# Homogeneous Frenkel recombination in silicon: problems and solutions

**Conventions.** $C_I$ and $C_V$ are the numbers of self-interstitials and vacancies per unit volume. An asterisk marks thermal equilibrium, and $q=C_I^*C_V^*>0$. Both concentrations are uniform in space, the temperature is constant, and the one reaction is the recombination of an interstitial with a vacancy together with its reverse, the thermal creation of a pair. Clusters, impurities and surfaces take no part.

## Problem 1. Rate equation and conserved quantity

Recombination occurs at the rate $k_rC_IC_V$ per unit volume, with $k_r>0$. Thermal pair creation has a rate $g$ that does not depend on $C_I$ and $C_V$. Find $g$, and reduce the two rate equations to one.

**Solution.** In equilibrium the two rates cancel, so $g=k_rC_I^*C_V^*=k_rq$. Each event changes both concentrations by the same amount:

$$\frac{dC_I}{dt}=\frac{dC_V}{dt}=-k_r\,(C_IC_V-q).$$

Subtracting the two equations gives $d(C_I-C_V)/dt=0$. The difference

$$d=C_I-C_V$$

therefore keeps its initial value. Inserting $C_V=C_I-d$ leaves one equation:

$$\frac{dC_I}{dt}=-k_r\,(C_I^2-d\,C_I-q).$$

## Problem 2. The final state

Find the stationary concentrations for a given $d$, and show that there is one physical pair.

**Solution.** Define

$$s=\sqrt{d^2+4q}.$$

The quadratic factorises as

$$C_I^2-d\,C_I-q=\left(C_I-\frac{d+s}{2}\right)\left(C_I-\frac{d-s}{2}\right).$$

Since $q>0$, $s>|d|$. The first root is positive and the second is negative, so the first is the physical one:

$$C_I^\infty=\frac{d+s}{2},\qquad C_V^\infty=C_I^\infty-d=\frac{s-d}{2}.$$

Their product is $\frac{s^2-d^2}{4}=q$ and their sum is $s$. Multiplying numerator and denominator of $C_V^\infty$ by $s+d$ gives

$$C_V^\infty=\frac{2q}{s+d},$$

a form that avoids subtracting two nearly equal numbers when $d>0$ and $d^2\gg q$.

The final state is the equilibrium state $C_I^*,C_V^*$ if and only if $d=C_I^*-C_V^*$. For any other $d$, recombination restores the product $q$ but not the separate equilibrium concentrations.

## Problem 3. Decay of small deviations

Let $u=C_I-C_I^\infty$. Derive the equation for $u$, its linear form, and the value of $d$ for which the linear decay is slowest at fixed $k_r$ and $q$.

**Solution.** Because $d$ is conserved, $u$ is also $C_V-C_V^\infty$. The first factor in Problem 2 is $u$. The second is $u+C_I^\infty-(d-s)/2=u+s$. Hence

$$\frac{du}{dt}=-k_r\,u\,(u+s).$$

For $|u|\ll s$ the term $u^2$ drops out:

$$\frac{du}{dt}=-k_rs\,u,\qquad \frac1\tau=k_rs=k_r\sqrt{d^2+4q}.$$

The rate is smallest at $d=0$, where $1/\tau=2k_r\sqrt q$. An excess of either defect speeds up the final decay.

## Problem 4. The closed solution

Solve the equation for $u$ with $u(0)=u_0$, without assuming a small deviation. Find the late-time amplitude, the time needed to reach a given $u$, and the limit $s\to0$ for $u_0>0$.

**Solution.** If $u_0=0$, then $u=0$ at all times. Otherwise set $w=1/u$. Then

$$\frac{dw}{dt}=-\frac{1}{u^2}\frac{du}{dt}=k_r(1+s\,w),$$

which is linear, with the solution

$$w+\frac1s=\left(\frac1{u_0}+\frac1s\right)e^{k_rst}.$$

Inverting gives

$$u(t)=\frac{s\,u_0\,e^{-k_rst}}{s+u_0\left(1-e^{-k_rst}\right)},$$

$$C_I(t)=\frac{d+s}{2}+u(t),\qquad C_V(t)=\frac{s-d}{2}+u(t).$$

The denominator equals $s\,e^{-k_rst}+(s+u_0)(1-e^{-k_rst})$. Non-negative initial concentrations require $u_0\ge-C_I^\infty>-s$, so it stays positive for $t\ge0$.

At late times

$$u\to\frac{s\,u_0}{s+u_0}\,e^{-k_rst}.$$

The exponential rate is that of Problem 3, while the amplitude retains the effect of the nonlinear start.

The solution for $w$ also gives $u/(u+s)=[u_0/(u_0+s)]\,e^{-k_rst}$. The time to go from $u_0$ to a value $u$ of the same sign and smaller magnitude is therefore

$$t=\frac{1}{k_rs}\ln\frac{u_0\,(s+u)}{u\,(s+u_0)}.$$

For $s\to0$ the numerator and denominator of $u(t)$ both vanish in proportion to $s$, and their ratio tends to

$$u(t)=\frac{u_0}{1+k_ru_0t}.$$

## Problem 5. The rate constant

Interstitials and vacancies diffuse independently and isotropically with coefficients $D_I$ and $D_V$, and recombine as soon as their distance falls to $a$. Find $k_r$ from the steady flow to one vacancy.

**Solution.** Seen from the vacancy, the interstitials diffuse with the coefficient $D=D_I+D_V$. Let $c(r)$ be their concentration at distance $r$, with $c(a)=0$ and $c(\infty)=C_I$. In the steady state the same inward flow $J$ crosses every sphere:

$$J=4\pi r^2D\,\frac{dc}{dr}.$$

Dividing by $4\pi r^2D$ and integrating from $a$ to infinity gives

$$C_I=\int_a^\infty\frac{J}{4\pi Dr^2}\,dr=\frac{J}{4\pi Da}.$$

Thus $J=4\pi aD\,C_I$ per vacancy. Multiplying by $C_V$ gives the rate per unit volume, so

$$k_r=4\pi a\,(D_I+D_V).$$

## Problem 6. Electron-irradiated silicon annealed at 600 °C

A model silicon crystal holds an interstitial excess $d=$ 10¹² cm$^{-3}$ before irradiation. Each atom displaced by an electron leaves one vacancy and one interstitial. At the start of the anneal $C_V(0)=$ 10¹⁴ cm$^{-3}$, and the crystal is already at the annealing temperature.

The model parameters are all assumed:

- equilibrium concentrations at this temperature: $C_I^*=$ 10⁶ cm$^{-3}$ and $C_V^*=$ 10⁸ cm$^{-3}$;
- recombination distance: $a=$ 0.5 nm;
- diffusion coefficients: $D_j=D_0\,e^{-E_j/k_BT}$ with $D_0=$ 0.001 cm$^2$/s, $E_I=$ 0.6 eV and $E_V=$ 0.5 eV.

Find (a) $k_r$, (b) the final state and $\tau$, and (c) the time for $C_V$ to fall to 10¹⁰ cm$^{-3}$. Compare with a crystal that has $d=0$ and the same $C_V(0)$.

**Solution.**

**(a)** The temperature is $T=$ (600 + 273.15) K $=$ 873.15 K. The diffusion coefficients are $D_I=$ 3.44 × 10⁻⁷ cm$^2$/s and $D_V=$ 1.30 × 10⁻⁶ cm$^2$/s. Problem 5 gives

$k_r=$ 1.03 × 10⁻¹² cm$^3$/s.

**(b)** Pair creation by irradiation raises $C_I$ and $C_V$ equally, so $d$ keeps its earlier value and $C_I(0)=C_V(0)+d=$ 1.01 × 10¹⁴ cm$^{-3}$. With $q=$ 1.00 × 10¹⁴ cm$^{-6}$, Problems 2 and 3 give

- $C_I^\infty=$ 1.00 × 10¹² cm$^{-3}$,
- $C_V^\infty=$ 100 cm$^{-3}$,
- $\tau=1/(k_rs)=$ 0.968 s.

The final vacancy concentration $C_V^\infty=q/C_I^\infty$ lies below $C_V^*=q/C_I^*$, because the excess keeps $C_I^\infty$ above $C_I^*$.

**(c)** The time formula of Problem 4 is used with the deviations $u_0=C_V(0)-C_V^\infty$ and $u=C_V-C_V^\infty$. For $d=0$ the same formulas apply with $s=2\sqrt q$ and $C_V^\infty=\sqrt q$.

| Quantity | With excess | $d=0$ |
|---|---|---|
| $C_V^\infty$ (cm$^{-3}$) | 100 | 1.00 × 10⁷ |
| $\tau$ (s) | 0.968 | 4.84 × 10⁴ |
| Time to reach the target $C_V$ (s) | 4.46 | 96.8 |

With the excess, the purely exponential law $u=u_0e^{-t/\tau}$ would give 8.91 s. This is longer than the time from the closed solution, because at the start $u_0>s$ and the quadratic term $k_ru^2$ exceeds the linear term $k_rsu$.

The plot below shows $C_V(t)$ at 600 °C from the closed solution for $d=$ 10¹² cm$^{-3}$ and for $d=0$, both starting from $C_V(0)=$ 10¹⁴ cm$^{-3}$, together with the purely exponential law for the crystal with the excess. The two closed solutions first fall almost together; then the one with the excess bends down steeply to its final value, while the one for $d=0$ continues its slow decline. The exponential law stays high at first and crosses the target later than the closed solution with the same excess.

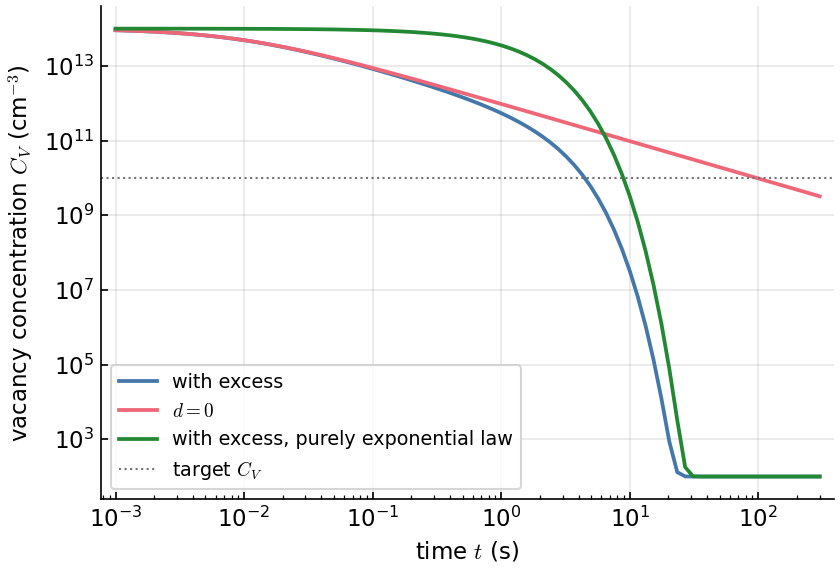

In this model the interstitial excess shortens the time to the target by a factor of 21.7. It leaves behind an interstitial concentration $C_I^\infty$ that recombination alone cannot remove, since $d$ is conserved.